# The cubic invariant and the one-shell freezing threshold

## 1. Premises and conventions

A one-component classical system has $N$ particles in a volume $V$ at temperature $T$, and $\beta=1/k_BT$. Angle brackets denote the spatial average, $\langle A\rangle=V^{-1}\int A\,d^3r$. A periodic density is written

$$\rho(\mathbf r)=\rho_0\,[1+\psi(\mathbf r)],\qquad \psi(\mathbf r)=\sum_{\mathbf G\neq0}\mu_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad \mu_{-\mathbf G}=\mu_{\mathbf G}^{*}.$$

The amplitudes $\mu_{\mathbf G}$ are the order parameters; they vanish in the liquid. The quantity to be minimised is the Helmholtz free energy per particle, measured from the liquid in units of $k_BT$:

$$w=\frac{\beta\,(F[\rho]-F[\rho_0])}{N}.$$

- **P1, fixed density.** Liquid and crystal have the same mean density $\rho_0=N/V$, so $\langle\psi\rangle=0$. Among the trial densities, the one with the lowest $w$ is the equilibrium state. The *threshold* is the point at which the best crystal reaches $w=0$.
- **P2, reference liquid.** The liquid is homogeneous and isotropic, and the excess free energy has a functional Taylor expansion about it. The structure factor $S(k)$ is positive and has its highest peak at $k_0$. The peak height $S\equiv S(k_0)$ is the control parameter; expansion coefficients beyond second order are held fixed.
- **P3, one shell.** All wavevectors in $\psi$ have length $k_0$. Their set is called the *star*. It contains $-\mathbf G$ together with $\mathbf G$.
- **P4, Ramakrishnan–Yussouff (RY) functional.** The excess free energy is cut off after its second-order term.

Sections 2 to 5 do not use P4. It enters in section 6.

## 2. Expansion about the liquid

Split $F=F_{\rm id}+F_{\rm ex}$. With $\Lambda$ the thermal wavelength, the ideal part is

$$\beta F_{\rm id}=\int\rho\,[\ln(\rho\Lambda^3)-1]\,d^3r .$$

Insert $\rho=\rho_0(1+\psi)$ and subtract the value for the liquid. The term proportional to $\ln(\rho_0\Lambda^3)-1$ is linear in $\psi$ and averages to zero by P1. What remains is

$$w_{\rm id}=\langle(1+\psi)\ln(1+\psi)\rangle. \tag{1}$$

The integrand has the power series

$$(1+\psi)\ln(1+\psi)=\psi+\sum_{p\ge2}\frac{(-\psi)^p}{p(p-1)}=\psi+\frac{\psi^2}{2}-\frac{\psi^3}{6}+\frac{\psi^4}{12}-\dots, \tag{2}$$

with radius of convergence $1$.

The direct correlation functions of the liquid are defined by

$$c^{(p)}(\mathbf r_1,\dots,\mathbf r_p)=-\left.\frac{\delta^p\,\beta F_{\rm ex}}{\delta\rho(\mathbf r_1)\cdots\delta\rho(\mathbf r_p)}\right|_{\rho_0}.$$

By homogeneity $c^{(1)}$ is a constant, so the first-order term drops out as well. The higher $c^{(p)}$ depend on coordinate differences. Integration over the common translation of all $p$ points then gives the factor

$$\left\langle e^{i(\mathbf G_1+\dots+\mathbf G_p)\cdot\mathbf r}\right\rangle=\begin{cases}1,&\mathbf G_1+\dots+\mathbf G_p=0,\\0,&\text{otherwise.}\end{cases} \tag{3}$$

A term of order $p$ is therefore a sum over closed polygons of $p$ wavevectors. Let $\hat c(k)=\int c^{(2)}(r)\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, and let $\hat c_3$ be the corresponding transform of $c^{(3)}$ in its two coordinate differences. Then

$$w_{\rm ex}=-\frac{\rho_0}{2}\sum_{\mathbf G}\hat c(G)\,|\mu_{\mathbf G}|^2-\frac{\rho_0^2}{6}\sum_{\mathbf G_1+\mathbf G_2+\mathbf G_3=0}\hat c_3(\mathbf G_1,\mathbf G_2)\,\mu_{\mathbf G_1}\mu_{\mathbf G_2}\mu_{\mathbf G_3}+\dots \tag{4}$$

The Ornstein–Zernike relation for a homogeneous liquid reads

$$1-\rho_0\hat c(k)=\frac1{S(k)}. \tag{5}$$

Add (1) and (4), using (2), (3) and (5):

$$w=\frac12\sum_{\mathbf G}\frac{|\mu_{\mathbf G}|^2}{S(G)}-\frac16\sum_{\mathbf G_1+\mathbf G_2+\mathbf G_3=0}\left(1+\rho_0^2\hat c_3\right)\mu_{\mathbf G_1}\mu_{\mathbf G_2}\mu_{\mathbf G_3}+O(\mu^4). \tag{6}$$

A weak density wave of given amplitude costs least at the peak of $S(k)$. This is the shell that P3 retains.

## 3. Equilateral triangles and the order of the transition

On the shell, $\mathbf G_1+\mathbf G_2+\mathbf G_3=0$ requires $|\mathbf G_1+\mathbf G_2|^2=k_0^2$, that is,

$$\mathbf G_1\cdot\mathbf G_2=-\tfrac12k_0^2 .$$

The three vectors form an equilateral triangle. A star without such triangles has no cubic term, whatever its amplitudes and phases.

Any two equilateral triangles of side $k_0$ are related by a rotation. By isotropy $\hat c_3$ has the same value on all of them, and it can be taken out of the sum. With $b=1+\rho_0^2\hat c_3$,

$$w=\frac{\langle\psi^2\rangle}{2S}-\frac b6\,\langle\psi^3\rangle+O(\mu^4). \tag{7}$$

The average $\langle\psi^3\rangle$ is the **cubic invariant**. We assume $b\ne0$.

Take equal real amplitudes as the trial density:

$$\psi=\mu\,u(\mathbf r),\qquad u=\sum_{\text{star}}e^{i\mathbf G\cdot\mathbf r},\qquad M_p=\langle u^p\rangle .$$

By (3), $M_p$ counts the ordered $p$-tuples of star vectors with zero sum. In particular $M_2$ is the number of vectors in the star. Equation (7) becomes

$$w=\frac{M_2}{2S}\,\mu^2-\frac{bM_3}{6}\,\mu^3+O(\mu^4). \tag{8}$$

**Claim.** If $M_3\neq0$, the liquid loses its place as the lowest state at finite $S$, and the amplitude jumps.

1. At $1/S=0$ the cubic term leads. Hence $w(\mu_1)<0$ for some small $\mu_1$ with the sign of $b$.
2. At fixed $\mu_1$, $w$ is linear in $1/S$. It therefore stays negative up to some positive value of $1/S$. The threshold lies at a finite peak height $S_c$.
3. For $S$ near $S_c$ the quadratic coefficient in (8) is bounded away from zero. There is then a fixed interval around $\mu=0$ in which $w>0$ for all $\mu\ne0$.
4. The state that reaches $w=0$ at $S_c$ lies outside this interval. The equilibrium amplitude passes discontinuously from zero to a finite value.

The transition is **first order**, and it takes place while the liquid is still a local minimum.

## 4. Counting closed polygons

Five stars are compared. For the cubic lattices let $a$ be the cube edge, chosen in each case so that the shortest reciprocal vectors have length $k_0$. Let $x,y,z$ be the Cartesian coordinates multiplied by $2\pi/a$, and put $X=\cos x$, $Y=\cos y$, $Z=\cos z$. These three average independently. Odd powers average to zero, and

$$\langle X^2\rangle=\tfrac12,\qquad\langle X^4\rangle=\tfrac38 .$$

One count serves several stars. A quadruple made of two pairs of opposite vectors has zero sum. There are three ways to pair four positions, and each gives $M_2^2$ quadruples. Any two pairings share $M_2$ quadruples, and no quadruple belongs to all three. The number of such quadruples is thus $3M_2(M_2-1)$.

**Layers.** The star is $\pm\mathbf G$ and $u=2X$. It has $M_2=2$, $M_3=0$, $M_4=6$.

**Simple cubic.** The star is $(2\pi/a)(\pm1,0,0)$ with permutations, and $u=2(X+Y+Z)$. Distinct vectors are perpendicular or opposite, so $M_3=0$. A closed quadruple must close along each axis separately and so consists of opposite pairs. Hence $M_2=6$ and $M_4=90$.

**Face-centred cubic (fcc).** The star is $(2\pi/a)(\pm1,\pm1,\pm1)$, and $u=8XYZ$. The cosines between distinct vectors are $\pm1/3$ and $-1$. The value $-1/2$ does not occur, so $M_3=0$. Further, $M_2=8$ and $M_4=8^4(3/8)^3=216$.

**Triangular array of rods.** The star is a regular hexagon. With $\xi=\mathbf G_1\cdot\mathbf r$ and $\eta=\mathbf G_2\cdot\mathbf r$ for two sides of a triangle,

$$u=2\,[\cos\xi+\cos\eta+\cos(\xi+\eta)].$$

Each of the $M_2=6$ vectors has two partners at cosine $-1/2$, and each partner fixes the third side. Hence $M_3=12$. Four coplanar vectors of equal length with zero sum form a rhombus, possibly flattened, and so consist of opposite pairs. Hence $M_4=90$.

**Body-centred cubic (bcc).** The star is $(2\pi/a)(\pm1,\pm1,0)$ with permutations. These twelve vectors are the edges of a regular tetrahedron, each taken in both directions, and $k_0=2\sqrt2\,\pi/a$. The four vectors in one coordinate plane add up to $4XY$, so

$$u=4\,(XY+YZ+ZX). \tag{9}$$

A product $(XY)^i(YZ)^j(ZX)^l$ has a nonzero average when $i,j,l$ are all even or all odd. In the second power the three squares survive. In the third power the product of all three terms survives, with multinomial weight $6$. In the fourth power there are three fourth powers, and three products of two squares with weight $6$ each:

$$M_2=4^2\cdot3\cdot\tfrac14=12,\qquad M_3=4^3\cdot6\cdot\tfrac18=48,$$

$$M_4=4^4\left[3\left(\tfrac38\right)^2+3\cdot6\cdot\tfrac38\cdot\tfrac14\right]=540 .$$

To compare stars at equal mean-square modulation, define

$$\sigma=\mu\sqrt{M_2},\qquad\gamma=\frac{M_3}{M_2^{3/2}},\qquad\kappa=\frac{M_4}{M_2^2}.$$

Then $\langle\psi^2\rangle=\sigma^2$, $\langle\psi^3\rangle=\gamma\sigma^3$ and $\langle\psi^4\rangle=\kappa\sigma^4$.

| Star | $M_2$ | $M_3$ | $M_4$ | $\gamma^2$ | $\kappa$ |
|---|---|---|---|---|---|
| layers | 2 | 0 | 6 | 0 | 3/2 |
| simple cubic | 6 | 0 | 90 | 0 | 5/2 |
| fcc | 8 | 0 | 216 | 0 | 27/8 |
| triangular | 6 | 12 | 90 | 2/3 | 5/2 |
| bcc | 12 | 48 | 540 | 4/3 | 15/4 |

## 5. The Alexander–McTague argument

Cut (8) off at fourth order and assume a positive quartic coefficient $\lambda$:

$$w=\frac{\sigma^2}{2S}-\frac{b\gamma}{6}\,\sigma^3+\lambda\sigma^4 .$$

Complete the square:

$$w=\lambda\sigma^2\left(\sigma-\frac{b\gamma}{12\lambda}\right)^2+\frac{\sigma^2}{2}\left(\frac1S-\frac{b^2\gamma^2}{72\lambda}\right).$$

The first term is non-negative and vanishes at $\sigma=b\gamma/12\lambda$. So $w$ takes negative values if and only if the last bracket is negative. The threshold and the jump are

$$\frac1{S_c}=\frac{b^2\gamma^2}{72\lambda},\qquad\sigma_c=\frac{b\gamma}{12\lambda}. \tag{10}$$

Stars with $\gamma=0$ have no threshold at finite $S$. Add the premise that $\lambda$ is the same for all stars. Then the star with the largest $\gamma^2$ is the first to reach its threshold as $S$ grows. **Among the five stars this is bcc.**

**Equal amplitudes maximise the bcc invariant.** Allow arbitrary complex amplitudes on the bcc star. The six edges of the tetrahedron form three pairs of opposite edges. Call the moduli of their amplitudes $p_i,q_i$ with $i=1,2,3$, where the three $p_i$ belong to one face, and put $r_i^2=p_i^2+q_i^2$. Then $\langle\psi^2\rangle=2\sum_ir_i^2$.

Each of the four faces contributes two orientations and six orderings to the cubic sum, so

$$|\langle\psi^3\rangle|\le12\,[\,p_1(p_2p_3+q_2q_3)+q_1(p_2q_3+q_2p_3)\,].$$

By the Cauchy–Schwarz inequality each round bracket is at most $r_2r_3$, and $p_1+q_1\le\sqrt2\,r_1$. The inequality of arithmetic and geometric means then gives

$$|\langle\psi^3\rangle|\le12\sqrt2\,r_1r_2r_3\le12\sqrt2\left(\frac{\langle\psi^2\rangle}{6}\right)^{3/2}=\frac{2}{\sqrt3}\,\langle\psi^2\rangle^{3/2}.$$

Equal real amplitudes have $\gamma=2/\sqrt3$ and attain this bound.

## 6. The RY functional to fourth order

Now impose P4. The first sum in (4) is then the whole excess term. With (5), the one-shell functional is

$$w=\langle(1+\mu u)\ln(1+\mu u)\rangle-\frac{M_2}{2}\left(1-\frac1S\right)\mu^2. \tag{11}$$

All terms beyond second order come from the ideal part. Expanding with (2) through $\mu^4$,

$$w_4=\frac{M_2}{2S}\,\mu^2-\frac{M_3}{6}\,\mu^3+\frac{M_4}{12}\,\mu^4. \tag{12}$$

Thus $b=1$ and $\lambda=\kappa/12$. The quartic coefficient now depends on the star, so the comparison of section 5 has to be repeated. Equation (10) gives

$$S_c=\frac{6\kappa}{\gamma^2}=\frac{6M_2M_4}{M_3^2},\qquad\mu_c=\frac{M_3}{M_4}. \tag{13}$$

For the triangular star, $S_c=45/2$ and $\mu_c=2/15$. For bcc,

$$\boxed{\,w_4=\frac{6\mu^2}{S}-8\mu^3+45\mu^4,\qquad S_c=\frac{135}{8},\qquad\mu_c=\frac4{45}\,} \tag{14}$$

Relative to the triangular star, bcc has twice the $\gamma^2$ and $3/2$ times the $\kappa$. Its threshold is $3/4$ of the triangular one, so bcc still comes first.

**Branches.** The stationary points of (14) follow from

$$\frac{\partial w_4}{\partial\mu}=12\mu\left(\frac1S-2\mu+15\mu^2\right)=0 .$$

Besides $\mu=0$ there are the roots

$$\mu_\pm=\frac{1\pm\sqrt{1-15/S}}{15}.$$

- For $S<15$ these roots are complex, and the liquid is the single stationary point.
- For $15<S<135/8$ the crystal $\mu_+$ is a metastable minimum, separated from the liquid by the maximum $\mu_-$.
- For $S>135/8$ the crystal is the lower minimum. The liquid remains a local minimum at every finite $S$.

A second minimum grows out of a shoulder at $S=15$ when the quartic free energy (14) of the bcc star is plotted against $\mu$ for increasing peak heights. It sinks to the level of the liquid at $S_c$ = 16.9 and $\mu_c$ = 0.0889, and lies below it for larger $S$. A maximum still separates it from the minimum at $\mu=0$, so the equilibrium amplitude jumps.

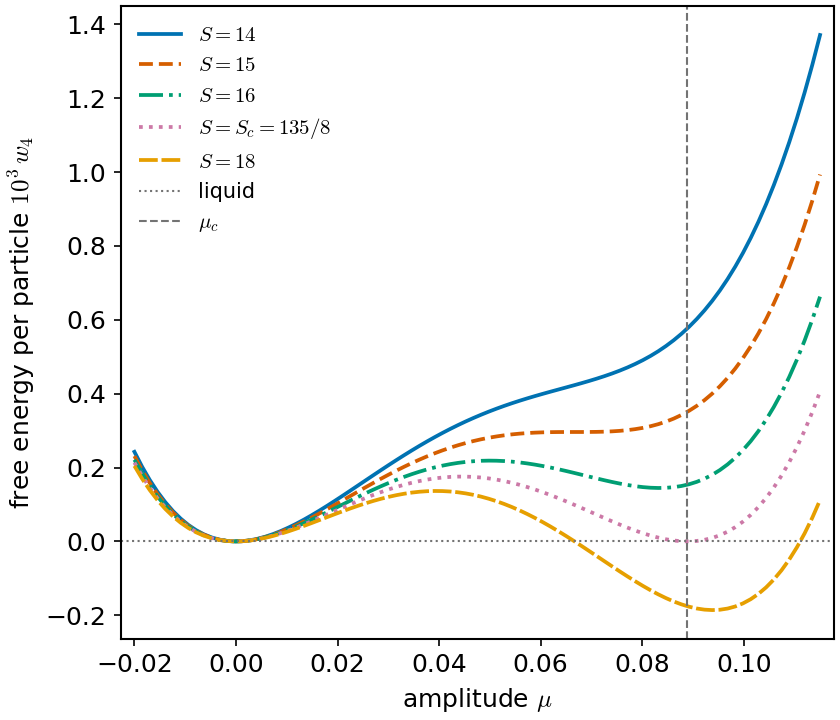

**Barrier.** At the threshold, $w_4=45\mu^2(\mu-\mu_c)^2$. The maximum along the path of spatially uniform amplitude lies at $\mu_-=2/45$ and has height

$$w_b=\frac{16}{45^3}.$$

**Entropy jump.** On the crystal branch $\partial w_4/\partial\mu=0$, so the total derivative is $dw_4/d(1/S)=6\mu_+^2$. At fixed density, temperature enters (14) through $S$. The entropy per particle relative to the liquid is $\Delta s=-d(k_BT\,w_4)/dT$. At the threshold $w_4=0$, which leaves

$$\Delta s=-6\mu_c^2\,k_BT\,\frac{d(1/S)}{dT}=-\frac{32}{675}\,k_BT\,\frac{d(1/S)}{dT}.$$

If $dS/dT<0$, the crystal has the lower entropy and heat is released on freezing.

## 7. The same shell with the logarithm kept

The function (9) is linear in each of $X,Y,Z$, so its extremes lie at corners of the cube $[-1,1]^3$. This gives

$$-4\le u\le12 .$$

A non-negative density therefore requires $-1/12\le\mu\le1/4$. At $\mu_c=4/45$ the modulation on the lattice sites is $12\mu_c=16/15$, beyond the radius of convergence of (2). The value $135/8$ is thus a property of the quartic polynomial. The threshold of (11) itself needs a separate calculation.

**Threshold condition.** The function $(1+s)\ln(1+s)-s$ vanishes at $s=0$ together with its slope, and its second derivative is $1/(1+s)$. Taylor's formula with integral remainder gives

$$(1+s)\ln(1+s)-s=s^2\phi(s),\qquad\phi(s)=\int_0^1\frac{1-t}{1+ts}\,dt .$$

Differentiation under the integral shows that $\phi$ is decreasing and strictly convex for $s>-1$. Also $\phi(0)=1/2$ and $\phi(1)=2\ln2-1$. Since $\langle u\rangle=0$, equation (11) becomes

$$w=\mu^2\left[h(\mu)-\frac{M_2}{2}\left(1-\frac1S\right)\right],\qquad h(\mu)=\langle u^2\phi(\mu u)\rangle. \tag{15}$$

Because $h''=\langle u^4\phi''(\mu u)\rangle>0$, the function $h$ has a single minimum on the allowed interval, at $\mu_*$ say. As $S$ grows, the square bracket first reaches zero there. The threshold $S_*$ of the untruncated functional is given by

$$\frac1{S_*}=1-\frac{2\,h(\mu_*)}{M_2}. \tag{16}$$

For layers, simple cubic and fcc, the shift of $x,y,z$ by $\pi$ reverses the sign of $u$. Then $h$ is even, and its minimum is $h(0)=M_2/2$. These three stars again have no threshold at finite $S$. For the other two, $h'(0)=-M_3/6<0$, so $\mu_*>0$ and $S_*$ is finite.

**A lower bound for bcc.** The function $u^2/M_2$ is non-negative and averages to one, so it is a probability weight. Under this weight the mean of $\mu u$ is $\mu M_3/M_2=4\mu$. Apply Jensen's inequality to the convex $\phi$, then use $4\mu\le1$ and the fact that $\phi$ decreases:

$$h(\mu)\ge12\,\phi(4\mu)\ge12\,\phi(1)=12\,(2\ln2-1).$$

Insertion in (16) gives

$$S_*\ge\frac1{3-4\ln2}. \tag{17}$$

The right-hand side equals 4.40.

**Evaluation.** For both stars with triangles, the density has the form $1+\mu u=A+B\cos\theta$ in one of the angles:

- bcc: $\theta=z$, $A=1+4\mu XY$, $B=4\mu(X+Y)$;
- triangular: $\theta=\eta+\xi/2$, $A=1+2\mu\cos\xi$, $B=4\mu\cos(\xi/2)$.

For a positive density $A>|B|$. Put $R=\sqrt{A^2-B^2}$ and $\tau=B/(A+R)$. Then

$$A+B\cos\theta=\frac{A+R}{2}\,\left|1+\tau e^{i\theta}\right|^2,$$

and the logarithm has the Fourier series

$$\ln(A+B\cos\theta)=\ln\frac{A+R}{2}+2\tau\cos\theta-\tau^2\cos2\theta+\dots$$

Multiply by $A+B\cos\theta$ and average over $\theta$. The constant term and the first harmonic contribute, and $B\tau=A-R$:

$$\frac1{2\pi}\int_0^{2\pi}(A+B\cos\theta)\ln(A+B\cos\theta)\,d\theta=A\ln\frac{A+R}{2}+A-R. \tag{18}$$

The average of (18) over the remaining angles is $\mu^2h(\mu)$. We take this average by the midpoint rule on $[0,\pi]$, with 8 points in each of $x$ and $y$ for bcc and 16 points in $\xi$ for the triangular star, and minimise $h$.

For bcc the minimum is $h$ = 5.449 at $\mu_*$ = 0.159, and (16) gives $S_*$ = 10.9. For the triangular star $S_*$ = 16.9. Keeping the logarithm lowers both thresholds. The transition remains first order, and bcc remains the first of the five stars to order.

## 8. Illustration: a model of liquid iron freezing to bcc δ iron

The model has three assumed parameters, and the results below are the model's.

- The assumed temperature is 1800 K, so $k_BT$ = 155 meV.
- The assumed cube edge is $a$ = 0.29 nm, with two atoms per cell. This gives $\rho_0=2/a^3$ = 82.0 nm⁻³. The peak of the structure factor is placed on the bcc shell, $k_0=2\sqrt2\,\pi/a$ = 30.6 nm⁻¹.
- The assumed peak height of the liquid is $S_{\rm HV}$ = 2.85; this adopts the Hansen–Verlet freezing criterion as a premise. By (5) it corresponds to $\rho_0\hat c(k_0)$ = 0.649.

Let $S_t$ and $\mu_t$ stand for the threshold and its amplitude in either treatment. The density then ranges from $\rho_0(1-4\mu_t)$ to $\rho_0(1+12\mu_t)$. The barrier is the maximum of $k_BT\,w$ between $\mu=0$ and $\mu_t$ at $S=S_t$. Since $w$ is linear in $1/S$ and vanishes at the threshold, imposing the amplitude $\mu_t$ on the model liquid costs, per atom,

$$\Delta f=6\mu_t^2\,k_BT\left(\frac1{S_{\rm HV}}-\frac1{S_t}\right).$$

| Quantity | Quartic form (14) | Logarithm kept (15) |
|---|---|---|
| threshold $S_t$ | 16.9 | 10.9 |
| $\rho_0\hat c(k_0)$ at threshold | 0.941 | 0.908 |
| amplitude $\mu_t$ | 0.0889 | 0.159 |
| highest density (nm⁻³) | 169 | 238 |
| lowest density (nm⁻³) | 52.8 | 29.9 |
| barrier per atom (meV) | 0.0272 | 0.126 |
| $S_t/S_{\rm HV}$ | 5.92 | 3.82 |
| cost $\Delta f$ per atom (meV) | 2.14 | 6.09 |

The quartic threshold is nearly six times the assumed peak height, and the threshold with the logarithm kept is more than three times that height. The assumed $S_{\rm HV}$ also lies below the bound (17), which involves neither the series (2) nor a numerical average. At this peak height $w>0$ for every allowed nonzero amplitude of the bcc density (9). Under P1 to P4 the model liquid is therefore stable against that density wave at the Hansen–Verlet value. This wave, the first to order among the five stars with equal real amplitudes, reaches $w=0$ at a peak height of 10.9.